## Does a step-edge barrier keep a growing step train evenly spaced?

> I want to model metal deposition by molecular-beam epitaxy on a vicinal (111) surface at 300 K. The steps start almost equally spaced. Atoms cross a step edge from the upper terrace less easily than they attach from the lower one. How do I derive the growth or decay rate of a disturbance in the spacing, and which sign of the barrier asymmetry makes the steps bunch? I'd like to see each step, and numbers at the end.

## Answer

A normal Ehrlich–Schwoebel barrier (harder attachment from the upper terrace) damps the disturbance, and an inverse one makes the steps bunch. Six problems lead to the rate and its use.

**Conventions and premises.** The surface descends towards $+x$. Straight, parallel steps sit at $x_n$, with $x_{n+1}>x_n$, and terrace $n$ has width $l_n=x_{n+1}-x_n$. Terrace $n$ is therefore the lower terrace of step $n$ and the upper terrace of step $n+1$. The subscript $+$ marks attachment from the lower terrace, $-$ attachment from the upper one.

The flux $F$ counts atoms per area and time, $c$ is the adatom density per area, $D$ the diffusion coefficient and $\Omega$ the area per atom in a layer. Thus $\Omega F$ is the deposition rate in monolayers per time. There is no desorption, no island nucleation, no hopping across a step without attachment, and no step repulsion, so all steps share one equilibrium density $c_{\rm eq}$. The adatom density is taken as stationary for the momentary step positions.

### Problem 1: From a barrier to a length

Adatoms hop between rows parallel to the step, a distance $a$ apart, at rate $\nu$ in each of the two directions. From the last row they enter the step at rate $\nu'<\nu$. Find the boundary law at the step, which lies one spacing $a$ beyond the last row.

**Solution.** A row holds $ac$ atoms per length. The net flow between neighbouring rows is $a\nu$ times their density difference, so $D=a^2\nu$.

Let $c_r$ be the density in the last row and $c_s$ the density continued linearly to the step. The flow $J$ into the step, per step length, obeys

$$J=a\nu(c_r-c_s),\qquad J=a\nu'(c_r-c_{\rm eq}).$$

The second equation includes emission from the step, which balances attachment at $c_r=c_{\rm eq}$. Eliminating $c_r$ gives

$$c_s-c_{\rm eq}=\frac{J}{a}\left(\frac1{\nu'}-\frac1\nu\right).$$

With $D=a^2\nu$ this becomes

$$J=\frac{D}{d}(c_s-c_{\rm eq}),\qquad d=a\left(\frac{\nu}{\nu'}-1\right).$$

If both hops have the same prefactor and entering the step costs an additional energy $E$, then $\nu'/\nu=e^{-E/k_BT}$ and

$$d=a\left(e^{E/k_BT}-1\right).$$

Each side of a step has its own energy, $E_+$ or $E_-$, and hence its own length, $d_+$ or $d_-$. A normal barrier means $E_->E_+$, so $d_->d_+$. This boundary law, obtained from a linear profile next to the step, is used below with deposition present.

### Problem 2: How one terrace shares its atoms

A terrace of width $l$ receives the flux $F$. Find the flow to the step at each end.

**Solution.** Let $y$ run from $0$ at the left step to $l$ at the right step. The stationary density satisfies

$$D\frac{d^2c}{dy^2}+F=0 .$$

The left step is fed from its lower terrace and the right step from its upper terrace. The boundary laws are therefore

$$Dc'(0)=\frac{D}{d_+}[c(0)-c_{\rm eq}],\qquad -Dc'(l)=\frac{D}{d_-}[c(l)-c_{\rm eq}].$$

A solution that already meets the left condition is

$$c=c_{\rm eq}+B(d_++y)-\frac{F y^2}{2D}.$$

The right condition then reads

$$-d_-B+\frac{Fl\,d_-}{D}=B(d_++l)-\frac{Fl^2}{2D},$$

which gives

$$B=\frac{F\,l(l+2d_-)}{2D(l+d_++d_-)}.$$

The flow to the left step is $DB=Ff_+(l)$. The flow to the right step is $Fl-DB=Ff_-(l)$, because every deposited atom reaches one of the two. Hence

$$f_+(l)=\frac{l(l+2d_-)}{2(l+d_++d_-)},\qquad f_-(l)=\frac{l(l+2d_+)}{2(l+d_++d_-)}.$$

For $d_+=d_-$ each step receives half the atoms. For $d_-\to\infty$ all of them go to the left step, which is the one reached from below.

### Problem 3: Motion of the steps

Write the velocity of step $n$ and linearise it about equal spacing $L$.

**Solution.** Step $n$ collects atoms from terrace $n$ in front of it and from terrace $n-1$ behind it:

$$\dot x_n=\Omega F\left[f_+(l_n)+f_-(l_{n-1})\right].$$

Since $f_+(l)+f_-(l)=l$, an equally spaced train moves downhill at $V=\Omega F L$. Now set $x_n=nL+Vt+u_n$ with small $u_n$. The widths change by $u_{n+1}-u_n$ in front and $u_n-u_{n-1}$ behind, so to first order

$$\dot u_n=\Omega F\left[g_+(u_{n+1}-u_n)+g_-(u_n-u_{n-1})\right],$$

where $g_\pm=f_\pm'(L)$. To find these slopes, write

$$f_\pm(l)=\frac l2\pm\frac{d_--d_+}{2}\,\frac{l}{l+d_++d_-}.$$

The derivative of the last fraction is $(d_++d_-)/(l+d_++d_-)^2$. Therefore

$$g_\pm=\frac12\pm\frac{d_-^2-d_+^2}{2(L+d_++d_-)^2}.$$

With a normal barrier $g_+>g_-$, so a step responds more strongly to the width of the terrace in front than to that of the terrace behind.

### Problem 4: The growth rate

Find the growth rate of a disturbance whose phase advances by $q$ from one step to the next.

**Solution.** Insert $u_n=u_0e^{iqn+st}$, with the real part understood:

$$s=\Omega F\left[g_+(e^{iq}-1)+g_-(1-e^{-iq})\right].$$

The spacing disturbance is $u_{n+1}-u_n=(e^{iq}-1)u_n$, so it has the same $s$. The real part of the bracket is $-(g_+-g_-)(1-\cos q)$. With the slopes from Problem 3,

$$\boxed{\operatorname{Re}s=-\Omega F(1-\cos q)\frac{d_-^2-d_+^2}{(L+d_++d_-)^2}}$$

For $0<q\le\pi$ the factor $1-\cos q$ is positive, so the barrier asymmetry sets the sign:

- **Normal barrier**, $d_->d_+$: $\operatorname{Re}s<0$, and the spacing disturbance decays.
- **Equal attachment**, $d_-=d_+$: $\operatorname{Re}s=0$, and its amplitude stays constant to linear order.
- **Inverse barrier**, $d_-<d_+$: $\operatorname{Re}s>0$, and the disturbance grows into bunches.

The factor $1-\cos q$ is largest at $q=\pi$, where wide and narrow terraces alternate. This step-pairing mode therefore changes fastest. For small $q$ the rate is proportional to $q^2$.

The imaginary part describes the drift of the pattern. Since $g_++g_-=1$,

$$\operatorname{Im}s=\Omega F\sin q .$$

A point of constant phase satisfies $qn+\Omega F t\sin q=\text{const}$, while its mean position is $nL+Vt$. In the laboratory frame it moves at

$$V_{\rm phase}=\Omega F L\left(1-\frac{\sin q}{q}\right).$$

For $0<q<\pi$ the pattern thus travels downhill more slowly than the steps.

### Problem 5: Step pairing at finite amplitude

Let the terrace widths alternate between $L+e$ and $L-e$, with $0<e<L$. Find how $e$ changes without assuming that it is small.

**Solution.** The width of terrace $n$ changes at the rate $\dot x_{n+1}-\dot x_n$. The terraces on its two sides have equal widths, so the velocity law gives

$$\dot e=\Omega F\left[h(L-e)-h(L+e)\right],$$

with

$$h(l)=f_+(l)-f_-(l)=(d_--d_+)\frac{l}{l+d_++d_-}.$$

Define $\Lambda=L+d_++d_-$ and $K=2(d_-^2-d_+^2)$. Putting the two fractions over a common denominator yields

$$\dot e=-\frac{\Omega F K e}{\Lambda^2-e^2}.$$

As $e\to0$, $\dot e/e$ becomes $-\Omega FK/\Lambda^2$, which is the boxed result at $q=\pi$. The denominator is positive for every allowed $e$, so the sign of the barrier asymmetry decides between decay and growth at finite amplitude too.

Let $\theta=\Omega Ft$ be the deposited coverage in monolayers. Separating variables and integrating from $e_i$ to $e_f$ gives

$$K\theta=\Lambda^2\ln\frac{e_i}{e_f}-\frac{e_i^2-e_f^2}{2}.$$

For an inverse barrier $K<0$, and $e$ grows. The narrow terraces close when $e_f=L$, at the finite coverage

$$\theta_{\rm pair}=\frac{\Lambda^2\ln(L/e_i)-(L^2-e_i^2)/2}{|K|}.$$

### Problem 6: A vicinal metal surface at 300 K

Apply the results to a model vicinal surface of a contact metal. The mean terrace width is 10 nm and the deposition rate is 0.05 monolayers per second. The model has an assumed row spacing of 0.25 nm and assumed additional attachment energies $E_-=$ 0.1 eV from above and $E_+=$ 0.02 eV from below.

(a) Find the decay rates for disturbances that repeat every six, three and two steps.
(b) How much must be deposited to reduce an alternating width disturbance from 4 nm to 1 nm?
(c) What happens if the two energies are exchanged?

**Solution.** The thermal energy is $k_BT=$ 25.9 meV. Problem 1 gives

- $d_-=$ 11.7 nm,
- $d_+=$ 0.292 nm,
- $\Lambda=L+d_++d_-=$ 22.0 nm.

Thus $d_->d_+$, and the train is linearly stable against bunching.

**(a)** A disturbance that repeats every $N$ steps has $q=2\pi/N$. The boxed formula gives:

| Steps per period | $q$ | $\operatorname{Re}s$ (1/s) | Decay time $1/\lvert\operatorname{Re}s\rvert$ (s) |
|---|---|---|---|
| six | $\pi/3$ | −0.00708 | 141 |
| three | $2\pi/3$ | −0.0212 | 47.1 |
| two | $\pi$ | −0.0283 | 35.3 |

The decay time is the time in which the amplitude falls by a factor $e^{-1}$ in the linear regime. In the pairing mode this takes 1.77 monolayers. That coverage does not depend on the deposition rate, because $\operatorname{Re}s$ is proportional to $\Omega F$.

**(b)** The finite-amplitude formula of Problem 5 gives $\theta=$ 2.42 monolayers, which take 48.4 s to deposit.

**(c)** Exchanging $E_-$ and $E_+$ exchanges $d_-$ and $d_+$. This leaves $\Lambda$ unchanged and reverses the sign of $K$. Every rate in the table changes sign, so the pairing mode now grows at 0.0283 per second. Starting from an alternating disturbance of 1 nm, the narrow terraces close after $\theta_{\rm pair}=$ 3.89 monolayers, and the steps meet in pairs.

How does the growth rate change as the barrier goes from inverse to normal? The plot shows $\operatorname{Re}s$ against $E_--E_+$ for the three disturbances of part (a), with the mean of the two energies held at 0.06 eV, $T=$ 300 K, $L=$ 10 nm, $a=$ 0.25 nm and $\Omega F=$ 0.05 monolayers per second. All three curves cross zero at equal energies, with growth on the inverse side and decay on the normal side, and the pairing mode changes fastest on both.

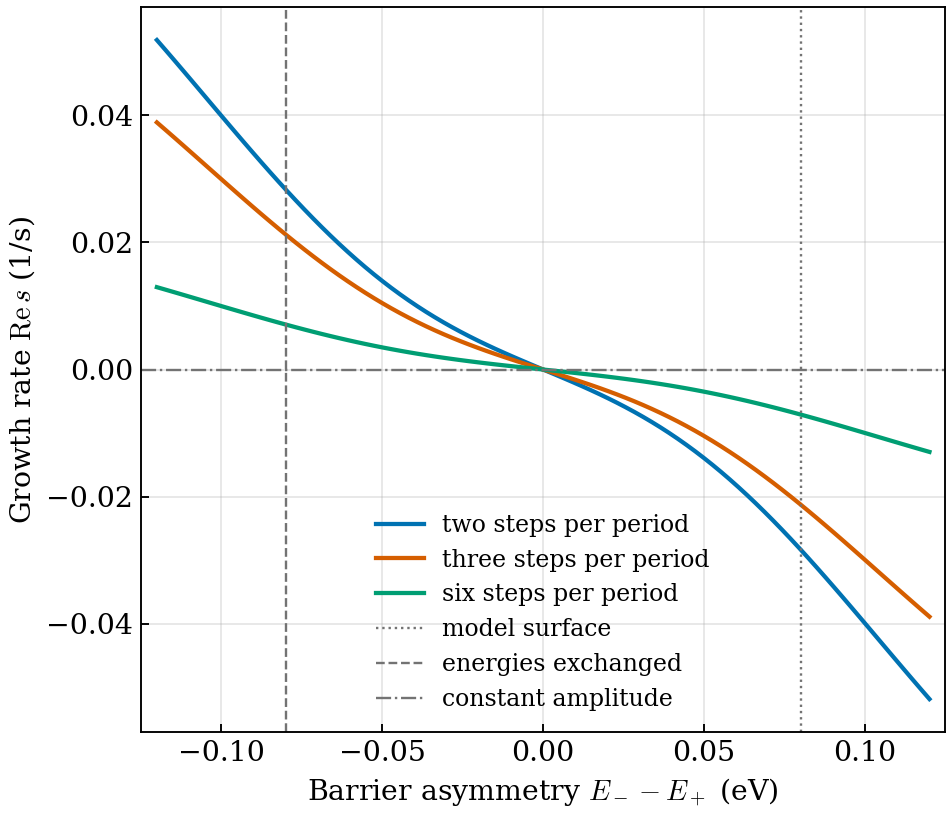

For this model surface, then, the normal barrier restores equal spacing during growth, while the same barrier asymmetry with the opposite sign produces bunching.